\section*{Local gauge invariance and minimal coupling}

\subsection*{Conventions and the problem}

Spacetime is flat, with metric $\eta_{\mu\nu}=\mathrm{diag}(1,-1,-1,-1)$, and repeated indices are summed. Units are Heaviside--Lorentz with $\hbar=c=1$, so the elementary charge $e>0$ obeys $e^2=4\pi\alpha$. The charge $q\neq0$ of a field includes its sign. We write $A^\mu=(\Phi,\mathbf A)$ and $A^2=A_\mu A^\mu$. The Dirac matrices obey $\{\gamma^\mu,\gamma^\nu\}=2\eta^{\mu\nu}$ and $\gamma^0\gamma^{\mu\dagger}\gamma^0=\gamma^\mu$, and $\bar\psi=\psi^\dagger\gamma^0$. All fields are classical and smooth in the region considered, and variations of an action vanish outside a bounded region. At each question, write down your prediction before reading on.

A free spinor $\psi$ and a free complex scalar $\phi$ of mass $m$ have the Lagrangian densities
\begin{equation}\label{free}
\mathcal L_0^{\rm D}=\bar\psi(i\gamma^\mu\partial_\mu-m)\psi,
\qquad
\mathcal L_0^{\rm S}=\partial_\mu\phi^*\,\partial^\mu\phi-m^2\phi^*\phi .
\end{equation}
Let $f$ stand for either field. A local phase transformation, with a smooth real function $\chi$, is
\begin{equation}\label{phase}
f(x)\to f'(x)=e^{-iq\chi(x)}f(x).
\end{equation}

\paragraph{Predict.} Which terms of \eqref{free} survive this transformation unchanged?

The mass terms do, because the phases of the field and its conjugate cancel. The derivative acquires an extra term,
\begin{equation}\label{extra}
\partial_\mu f'=e^{-iq\chi}\bigl[\partial_\mu f-iq(\partial_\mu\chi)f\bigr],
\end{equation}
so the kinetic terms are invariant for constant $\chi$ and change for a general $\chi(x)$. The problem is to extend \eqref{free}, with the help of a vector field $A_\mu$, to densities that are invariant for every $\chi(x)$. For a matter density $\mathcal L$ that contains no derivatives of $A_\mu$, we define the electric current by
\begin{equation}\label{jdef}
j^\mu=-\frac{\partial\mathcal L}{\partial A_\mu}.
\end{equation}

\subsection*{Route 1: comparing phases at different points}

\subsubsection*{The covariant derivative}

A derivative subtracts the values of a field at two points, and under \eqref{phase} these values acquire different phases. We therefore postulate a comparator $U(x,y)$, a smooth complex function of modulus one with $U(x,x)=1$. Its defining property is that $U(x,y)f(y)$ transforms as a field at $x$.

\paragraph{Predict.} How must $U(x,y)$ transform?

It must remove the phase belonging to $y$ and supply the phase belonging to $x$:
\begin{equation}\label{Ulaw}
U'(x,y)=e^{-iq\chi(x)}\,U(x,y)\,e^{iq\chi(y)} .
\end{equation}
Take $y=x+\epsilon a$, with a fixed vector $a$ and a small number $\epsilon$. Since $|U|=1$, the first-order term of $U$ is imaginary, and since $U$ is smooth, that term is linear in $a$. Its coefficient defines a real vector field:
\begin{equation}\label{Uexp}
U(x,x+\epsilon a)=1+iq\epsilon\,a^\mu A_\mu(x)+O(\epsilon^2).
\end{equation}
The two exponentials in \eqref{Ulaw} combine to $1+iq\epsilon\,a^\mu\partial_\mu\chi+O(\epsilon^2)$. Comparing the terms of first order for every $a$ gives
\begin{equation}\label{Alaw}
A'_\mu=A_\mu+\partial_\mu\chi .
\end{equation}
Now form a difference quotient in which both terms transform at the same point:
\begin{equation}\label{quot}
a^\mu D_\mu f=\lim_{\epsilon\to0}
\frac{U(x,x+\epsilon a)f(x+\epsilon a)-f(x)}{\epsilon}.
\end{equation}

\paragraph{Predict.} What is the limit, and how does it transform?

Insert \eqref{Uexp} and the Taylor expansion of $f$. The numerator becomes $\epsilon a^\mu(\partial_\mu f+iqA_\mu f)+O(\epsilon^2)$. For every $\epsilon$ it is multiplied by $e^{-iq\chi(x)}$ under a transformation, and the limit inherits this property:
\begin{equation}\label{D}
D_\mu=\partial_\mu+iqA_\mu,\qquad D'_\mu f'=e^{-iq\chi}D_\mu f .
\end{equation}

\subsubsection*{Transport round a small loop}

Divide a straight segment into short steps and multiply the factors \eqref{Uexp}. As the steps shrink, the product tends to the exponential of a line integral. This defines the transport of the field from $x+a$ back to $x$:
\begin{equation}\label{T}
(T_af)(x)=\exp\Bigl(iq\int_x^{x+a}A_\mu\,dx^\mu\Bigr)f(x+a).
\end{equation}
Differentiating $T_{\epsilon a}f$ with respect to $\epsilon$ brings down $iqa^\mu A_\mu$ from the upper limit and $a^\mu\partial_\mu$ from the argument of $f$. The derivative is thus $T_{\epsilon a}(a^\mu D_\mu f)$, and Taylor's theorem gives
\begin{equation}\label{Texp}
T_{\epsilon a}f=f+\epsilon\,a^\mu D_\mu f
+\tfrac12\epsilon^2(a^\mu D_\mu)^2f+O(\epsilon^3).
\end{equation}

\paragraph{Predict.} Two transports, along $\epsilon a$ and $\epsilon b$, can be made in either order. What measures the difference between the results?

We compute the difference in two ways. In the expansion \eqref{Texp} the first-order terms and the squares cancel, leaving
\begin{equation}\label{loop1}
(T_{\epsilon a}T_{\epsilon b}-T_{\epsilon b}T_{\epsilon a})f
=\epsilon^2a^\mu b^\nu[D_\mu,D_\nu]f+O(\epsilon^3).
\end{equation}
By \eqref{T}, on the other hand, both products contain the same value $f(x+\epsilon a+\epsilon b)$. Their phase factors belong to the two paths along the edges of a parallelogram. The ratio of the first factor to the second is the exponential of $iq$ times the integral round the loop $x\to x+\epsilon a\to x+\epsilon a+\epsilon b\to x+\epsilon b\to x$. By Stokes' theorem,
\begin{equation}\label{loop2}
\oint A_\mu\,dx^\mu=\epsilon^2a^\mu b^\nu F_{\mu\nu}+O(\epsilon^3),
\qquad F_{\mu\nu}=\partial_\mu A_\nu-\partial_\nu A_\mu .
\end{equation}
The difference is therefore $iq\epsilon^2a^\mu b^\nu F_{\mu\nu}f+O(\epsilon^3)$. Comparison with \eqref{loop1} for all $a$ and $b$ yields
\begin{equation}\label{comm}
[D_\mu,D_\nu]=iqF_{\mu\nu}.
\end{equation}
The integral of $\partial_\mu\chi$ round a closed loop vanishes, so the field strength $F_{\mu\nu}$ is gauge invariant.

\subsubsection*{The interactions and their currents}

We adopt the rule of minimal coupling: replace $\partial_\mu$ by $D_\mu$ in \eqref{free} as written, and add nothing else. By \eqref{D}, each term then pairs a factor $e^{-iq\chi}$ with its conjugate and is invariant.

\paragraph{Predict.} What is the highest power of $A_\mu$ in each density?

The spinor density has one derivative and becomes linear in $A_\mu$:
\begin{equation}\label{LD}
\mathcal L^{\rm D}=\bar\psi(i\gamma^\mu D_\mu-m)\psi
=\mathcal L_0^{\rm D}-q\bar\psi\gamma^\mu\psi\,A_\mu .
\end{equation}
The scalar density has two derivatives and becomes quadratic. With $(D_\mu\phi)^*=\partial_\mu\phi^*-iqA_\mu\phi^*$, multiplication gives
\begin{equation}\label{LS}
\begin{split}
\mathcal L^{\rm S}&=(D_\mu\phi)^*D^\mu\phi-m^2\phi^*\phi\\
&=\mathcal L_0^{\rm S}
-iqA_\mu(\phi^*\partial^\mu\phi-\phi\,\partial^\mu\phi^*)
+q^2A^2\phi^*\phi .
\end{split}
\end{equation}
The last term, which joins two factors of the potential and two of the scalar field at one point, is called the seagull term.

A change $\delta A_\mu$ at fixed matter field changes $D_\mu f$ by $iq\,\delta A_\mu f$. The definition \eqref{jdef} then gives $j_{\rm D}^\mu=q\bar\psi\gamma^\mu\psi$ for the spinor, and for the scalar
\begin{equation}\label{jS}
\begin{split}
j_{\rm S}^\mu&=iq\bigl[\phi^*D^\mu\phi-(D^\mu\phi)^*\phi\bigr]\\
&=iq(\phi^*\partial^\mu\phi-\phi\,\partial^\mu\phi^*)
-2q^2A^\mu\phi^*\phi .
\end{split}
\end{equation}
The last term is called the diamagnetic piece; its spatial part $-2q^2|\phi|^2\mathbf A$ points against $\mathbf A$.

\paragraph{Predict.} The ordinary divergence contains no $A_\mu$. How can it vanish for these currents?

For two fields $f$ and $h$ of the same charge, the potential cancels from the product rule:
\begin{equation}\label{product}
\partial_\mu(f^*h)=(D_\mu f)^*h+f^*D_\mu h .
\end{equation}
We can therefore integrate by parts with $D_\mu$, and varying $\bar\psi$ and $\phi^*$ gives
\begin{equation}\label{eom}
(i\gamma^\mu D_\mu-m)\psi=0,\qquad (D_\mu D^\mu+m^2)\phi=0 .
\end{equation}
On a solution, $\partial_\mu(\phi^*D^\mu\phi)=(D_\mu\phi)^*D^\mu\phi-m^2|\phi|^2$ is real, so it cancels against its conjugate in $\partial_\mu j_{\rm S}^\mu$. For the spinor, the two terms of the product rule give $im\bar\psi\psi-im\bar\psi\psi=0$. Both currents are conserved.

\subsection*{Route 2: cancelling the variation order by order}

\subsubsection*{A recursion for the density}

Start again from \eqref{free} and \eqref{phase}, without a comparator or a substitution rule. For infinitesimal $\chi$ the matter fields vary by
\begin{equation}\label{dm}
\delta_{\rm m}f=-iq\chi f,\qquad
\delta_{\rm m}(\partial_\mu f)=-iq\chi\,\partial_\mu f-iq(\partial_\mu\chi)f ,
\end{equation}
and their conjugates vary with the opposite sign of $i$. In the free densities the terms proportional to $\chi$ cancel. The terms with a gradient remain:
\begin{equation}\label{dL0}
\delta_{\rm m}\mathcal L_0=J^\mu\partial_\mu\chi ,
\end{equation}
where the coefficients are the Noether currents of the free fields,
\begin{equation}\label{J}
J_{\rm D}^\mu=q\bar\psi\gamma^\mu\psi,\qquad
J_{\rm S}^\mu=iq(\phi^*\partial^\mu\phi-\phi\,\partial^\mu\phi^*).
\end{equation}
To cancel \eqref{dL0}, postulate a real vector field with the variation $\delta_AA_\mu=\partial_\mu\chi$. A nonzero real constant in front of the gradient could be absorbed into $A_\mu$, so setting it to one fixes the normalisation.

We seek a density built from the matter fields, their first derivatives and $A_\mu$. We require it to be a polynomial in $A_\mu$, to contain no derivatives of $A_\mu$, and to reduce to $\mathcal L_0$ at $A_\mu=0$. Write
\begin{equation}
\mathcal L=\mathcal L_0+\mathcal L_1+\mathcal L_2+\cdots ,
\end{equation}
with $\mathcal L_n$ homogeneous of degree $n$ in $A_\mu$, and demand $(\delta_{\rm m}+\delta_A)\mathcal L=0$ for arbitrary fields.

\paragraph{Predict.} Which term can cancel the matter variation of $\mathcal L_n$?

The variation $\delta_{\rm m}$ preserves the degree in $A_\mu$, while $\delta_A$ lowers it by one. Terms of different degree must vanish separately, so the partner of $\mathcal L_n$ is $\mathcal L_{n+1}$:
\begin{equation}\label{rec}
\frac{\partial\mathcal L_{n+1}}{\partial A_\mu}\,\partial_\mu\chi
=-\delta_{\rm m}\mathcal L_n .
\end{equation}
At any point the four components of $\partial_\mu\chi$ can be chosen freely, so \eqref{rec} fixes all four derivatives of $\mathcal L_{n+1}$. Euler's theorem for homogeneous functions then fixes the term itself:
\begin{equation}\label{euler}
\mathcal L_{n+1}=\frac{1}{n+1}\,A_\mu
\frac{\partial\mathcal L_{n+1}}{\partial A_\mu}.
\end{equation}
There is consequently at most one solution in the chosen class. For $n=0$, equations \eqref{dL0} and \eqref{rec} give
\begin{equation}\label{L1}
\mathcal L_1=-J^\mu A_\mu .
\end{equation}

\subsubsection*{Where the recursion stops}

\paragraph{Predict.} Inspect the two currents in \eqref{J}. For which field is $\mathcal L_0+\mathcal L_1$ already invariant?

The spinor current contains no derivative, so $\delta_{\rm m}J_{\rm D}^\mu=0$. The recursion gives $\mathcal L_2=0$, and every higher term vanishes in turn. The whole spinor interaction is $-q\bar\psi\gamma^\mu\psi A_\mu$.

The scalar current does contain derivatives. By \eqref{dm}, $\phi^*\partial^\mu\phi$ changes by $-iq\phi^*\phi\,\partial^\mu\chi$, and $\phi\,\partial^\mu\phi^*$ changes by the opposite amount. Hence
\begin{equation}\label{dJ}
\delta_{\rm m}J_{\rm S}^\mu=2q^2\phi^*\phi\,\partial^\mu\chi,\qquad
\delta_{\rm m}\mathcal L_1=-2q^2\phi^*\phi\,A^\mu\partial_\mu\chi .
\end{equation}

\paragraph{Predict.} Find the sign and coefficient of $\mathcal L_2$. Is a cubic term needed?

Equation \eqref{rec} requires $\partial\mathcal L_2/\partial A_\mu=2q^2\phi^*\phi A^\mu$, and \eqref{euler} supplies a factor $1/2$:
\begin{equation}\label{L2}
\mathcal L_2=q^2A^2\phi^*\phi .
\end{equation}
This term has no derivative of $\phi$, so $\delta_{\rm m}\mathcal L_2=0$ and all higher terms vanish. Applying \eqref{jdef} to the sum, we obtain
\begin{equation}\label{sum}
\begin{split}
\mathcal L^{\rm S}&=\mathcal L_0^{\rm S}-J_{\rm S}^\mu A_\mu+q^2A^2\phi^*\phi,\\
j_{\rm S}^\mu&=J_{\rm S}^\mu-2q^2A^\mu\phi^*\phi .
\end{split}
\end{equation}
The diamagnetic piece varies by $-2q^2\phi^*\phi\,\partial^\mu\chi$, which cancels the variation of $J_{\rm S}^\mu$ in \eqref{dJ}. The total current is gauge invariant, although its two parts separately are not.

\paragraph{Predict.} Can the scalar interaction be written as $-j_{\rm S}^\mu A_\mu$?

That expression contains $2q^2A^2\phi^*\phi$, twice the seagull term. The current depends on the potential, so \eqref{jdef} has to be integrated as the potential is raised from zero:
\begin{equation}
\mathcal L^{\rm S}-\mathcal L_0^{\rm S}
=-\int_0^1 j_{\rm S}^\mu(\lambda A)\,A_\mu\,d\lambda
=-J_{\rm S}^\mu A_\mu+q^2A^2\phi^*\phi .
\end{equation}

Conservation follows here from the invariance of the action. When the matter fields obey their equations of motion, $\delta_{\rm m}$ leaves the action stationary. What remains is $-\int j^\mu\partial_\mu\chi\,d^4x=0$ for every $\chi$ that vanishes outside a bounded region, and integration by parts gives $\partial_\mu j^\mu=0$ for either field.

\subsubsection*{Recovering the derivative and its commutator}

\paragraph{Predict.} Can one complex constant $\beta$ turn the kinetic and interaction terms of \eqref{sum} into $(\partial_\mu\phi+\beta A_\mu\phi)^*(\partial^\mu\phi+\beta A^\mu\phi)$?

The cross terms of this product are $A_\mu(\beta^*\phi^*\partial^\mu\phi+\beta\phi\,\partial^\mu\phi^*)$, and matching them to $-J_{\rm S}^\mu A_\mu$ forces $\beta=iq$. The quadratic term then has the coefficient $|\beta|^2=q^2$, in agreement with \eqref{L2}. The spinor terms factorise with the same constant, since $i\gamma^\mu(iqA_\mu)=-q\gamma^\mu A_\mu$. In both densities, therefore, the potential enters through $D_\mu=\partial_\mu+iqA_\mu$. For finite $\chi$, equation \eqref{extra} gives
\begin{equation}
(\partial_\mu+iqA_\mu+iq\,\partial_\mu\chi)\,e^{-iq\chi}f
=e^{-iq\chi}D_\mu f ,
\end{equation}
so the densities found from infinitesimal variations are invariant under finite transformations with $A_\mu\to A_\mu+\partial_\mu\chi$.

Finally, apply this operator twice:
\begin{equation}
\begin{split}
D_\mu D_\nu f={}&\partial_\mu\partial_\nu f
+iq(A_\mu\partial_\nu f+A_\nu\partial_\mu f)\\
&-q^2A_\mu A_\nu f+iq(\partial_\mu A_\nu)f .
\end{split}
\end{equation}
All terms before the last are symmetric in $\mu$ and $\nu$ and drop out of the commutator. What is left is $[D_\mu,D_\nu]f=iq(\partial_\mu A_\nu-\partial_\nu A_\mu)f=iqF_{\mu\nu}f$. Route 2 has thus reproduced \eqref{D}, \eqref{comm}, \eqref{LD}, \eqref{LS} and \eqref{jS}.

\subsection*{What each route assumes}

\paragraph{Route 1.} The first premise is a smooth comparator of modulus one that transforms at its two ends according to \eqref{Ulaw}. From it follow the real field $A_\mu$, its transformation law, the covariant derivative and the commutator. These steps use no Lagrangian, so they hold for any field that obeys \eqref{phase}. The second premise is the substitution rule, which selects the interactions. The route proves that these interactions are invariant, and leaves open whether others are.

\paragraph{Route 2.} The shift of $A_\mu$ by a gradient is a premise here. The other premises are that the density itself is invariant, that it is a polynomial in $A_\mu$ without derivatives of $A_\mu$, and that it reduces to \eqref{free} at zero potential. From these follows uniqueness: within this class, the spinor coupling, the seagull term and the diamagnetic piece are forced. The substitution rule is a result of this route.

\paragraph{Both routes.} Each takes the phase law \eqref{phase} and the written form of the free densities as given. Every step holds for any real $q\neq0$, so neither route determines the charge.

\paragraph{Predict.} Does gauge invariance alone exclude every further interaction?

It does not. With $\sigma^{\mu\nu}=\tfrac i2[\gamma^\mu,\gamma^\nu]$, the Pauli term $\bar\psi\sigma^{\mu\nu}\psi F_{\mu\nu}$ is a product of invariant factors. Route 1 omits it by the instruction to add nothing, and Route 2 by the ban on derivatives of $A_\mu$.

The same term shows why the written form of the free density is a premise. Add $i\xi\,\partial_\mu\bar\psi\,\sigma^{\mu\nu}\partial_\nu\psi$ to $\mathcal L_0^{\rm D}$, with a real constant $\xi$. Since $\sigma^{\mu\nu}$ is antisymmetric, this is a total divergence and leaves the free field equation unchanged. Substitution, followed by \eqref{product} and \eqref{comm}, turns it into
\begin{equation}
i\xi\,\overline{D_\mu\psi}\,\sigma^{\mu\nu}D_\nu\psi
=\partial_\mu\bigl(i\xi\,\bar\psi\sigma^{\mu\nu}D_\nu\psi\bigr)
+\tfrac12\xi q\,\bar\psi\sigma^{\mu\nu}\psi\,F_{\mu\nu}.
\end{equation}
The left side is invariant, polynomial in $A_\mu$ and free of its derivatives, so by uniqueness Route 2 produces it too. Two free densities with the same field equation can thus lead to different interactions, and minimal coupling is defined relative to \eqref{free}.

\subsection*{The seagull term in the 1s level of pionic carbon}

Model the pion as a stable scalar of charge $q=-e$ with an assumed mass of 140 MeV. Model the carbon nucleus as an infinitely heavy point charge $Ze$ with $Z$ equal to 6. The interaction in the model is the minimal coupling to the classical Coulomb potential, and all the numbers below belong to this model. Choose the gauge
\begin{equation}
\mathbf A=0,\qquad V=q\Phi=-\frac gr,\qquad g=Z\alpha ,
\end{equation}
with $0<g<1/2$. We impose the field equation for $r>0$ and require $\int|\nabla\phi|^2d^3r$ to be finite.

For a spherical state $\phi=e^{-iEt}u(r)/r$ with $E>0$, we have $D_0\phi=-i(E-V)\phi$. The scalar equation in \eqref{eom} becomes $u''+[(E-V)^2-m^2]u=0$, or
\begin{equation}\label{radial}
u''+\Bigl[E^2-m^2+\frac{2Eg}{r}+\frac{g^2}{r^2}\Bigr]u=0 .
\end{equation}

\paragraph{Predict.} Which term comes from the seagull, and does it raise or lower the level?

The seagull term is $V^2|\phi|^2$ in this gauge, and it supplies $g^2/r^2$. This has the same sign as the attractive Coulomb term $2Eg/r$. To find its effect, try the nodeless form $u=r^se^{-\kappa r}$ with $\kappa>0$ for the 1s state. Then $u''/u=s(s-1)/r^2-2\kappa s/r+\kappa^2$, and matching powers of $r$ gives
\begin{equation}\label{match}
s(1-s)=g^2,\qquad \kappa s=Eg,\qquad \kappa^2=m^2-E^2 .
\end{equation}
Near the origin the gradient integral behaves as $\int r^{2s-2}dr$, which converges for $s>1/2$ and so selects the larger root. The last two conditions give $E^2(1+g^2/s^2)=m^2$, and the first gives $1+g^2/s^2=1/s$. Therefore
\begin{equation}\label{level}
s=\tfrac12+\sqrt{\tfrac14-g^2},\qquad
E=m\sqrt s=m\bigl[1-\tfrac12g^2-\tfrac58g^4+O(g^6)\bigr].
\end{equation}
If the seagull term is deleted, the first condition in \eqref{match} becomes $s(1-s)=0$. The admissible root is $s=1$, and the level of this truncated equation is
\begin{equation}\label{trunc}
\tilde E=\frac{m}{\sqrt{1+g^2}}
=m\bigl[1-\tfrac12g^2+\tfrac38g^4+O(g^6)\bigr].
\end{equation}
In this gauge the seagull term thus lowers the level by $mg^4+O(mg^6)$.

Compared with the truncated equation, the full equation binds more strongly at every coupling, as the plot of $m-E$ and $m-\tilde E$ against $g$ shows for $m$ equal to 140 MeV in this gauge. At small $g$, where carbon lies, both follow $mg^2/2$; at larger $g$ the full result rises above this term and the truncated one falls below it. As $g\to1/2$ the binding energy reaches 41.0 MeV with the seagull term and only 14.8 MeV without it.

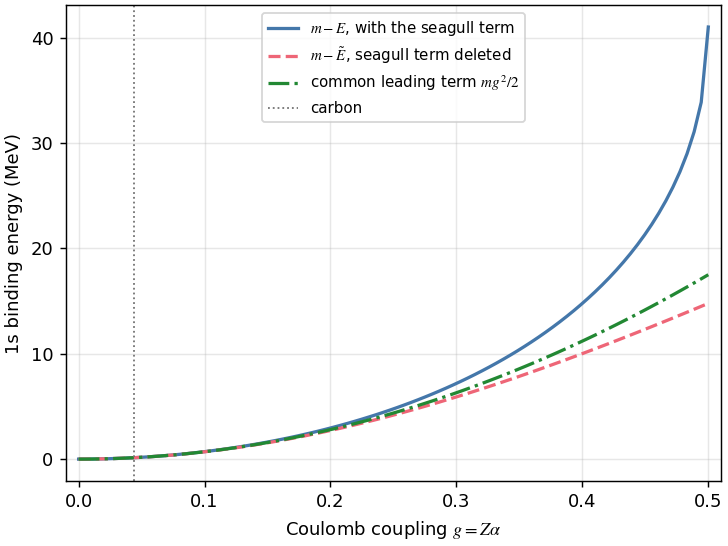

For the model, $g$ is 0.04378. The binding energy $m-E$ is 134.52 keV, while $m-\tilde E$ is 134.00 keV. The difference is 515.5 eV, of which the leading term $mg^4$ gives 514.5 eV.

\paragraph{Predict.} The spatial potential vanishes. Does the diamagnetic piece still contribute to the current?

It contributes to the time component, for which \eqref{jS} gives
\begin{equation}\label{density}
j_{\rm S}^0=2qE|\phi|^2-2qV|\phi|^2=2q(E-V)|\phi|^2 .
\end{equation}
Let brackets denote a radial average with weight $u^2=r^{2s}e^{-2\kappa r}$. The ratio of two gamma-function integrals gives $\langle1/r\rangle=\kappa/s$, and \eqref{match} then gives $-\langle V\rangle=E(1-s)/s$. The share of the total charge carried by the diamagnetic piece is
\begin{equation}
\frac{-\langle V\rangle}{E-\langle V\rangle}=1-s ,
\end{equation}
which is 0.192 percent for the model in this gauge.

\paragraph{Predict.} Apply the transformation $\chi=V_0t/q$, with constant $V_0$. What happens to the level with and without the seagull term?

Equation \eqref{Alaw} sends $V$ to $V+V_0$, and \eqref{phase} multiplies $\phi$ by $e^{-iV_0t}$, sending $E$ to $E+V_0$. The full radial equation and the charge density \eqref{density} depend on $E-V$ and are unchanged. The truncated equation has $\tilde E^2-2\tilde EV$ in place of $(E-V)^2$. With the shifted potential and $u=re^{-\kappa r}$, it requires $\kappa=\tilde Eg$ and
\begin{equation}
(1+g^2)\tilde E^2-2V_0\tilde E-m^2=0,\qquad
\left.\frac{d\tilde E}{dV_0}\right|_{V_0=0}=\frac{1}{1+g^2}.
\end{equation}
The slope differs from one, so without the seagull term both $\tilde E-V_0$ and the decay constant $\kappa$ depend on the choice of the zero of potential. With the seagull term, the 1s level moves by $V_0$, and its radial function and charge density are the same for every $V_0$.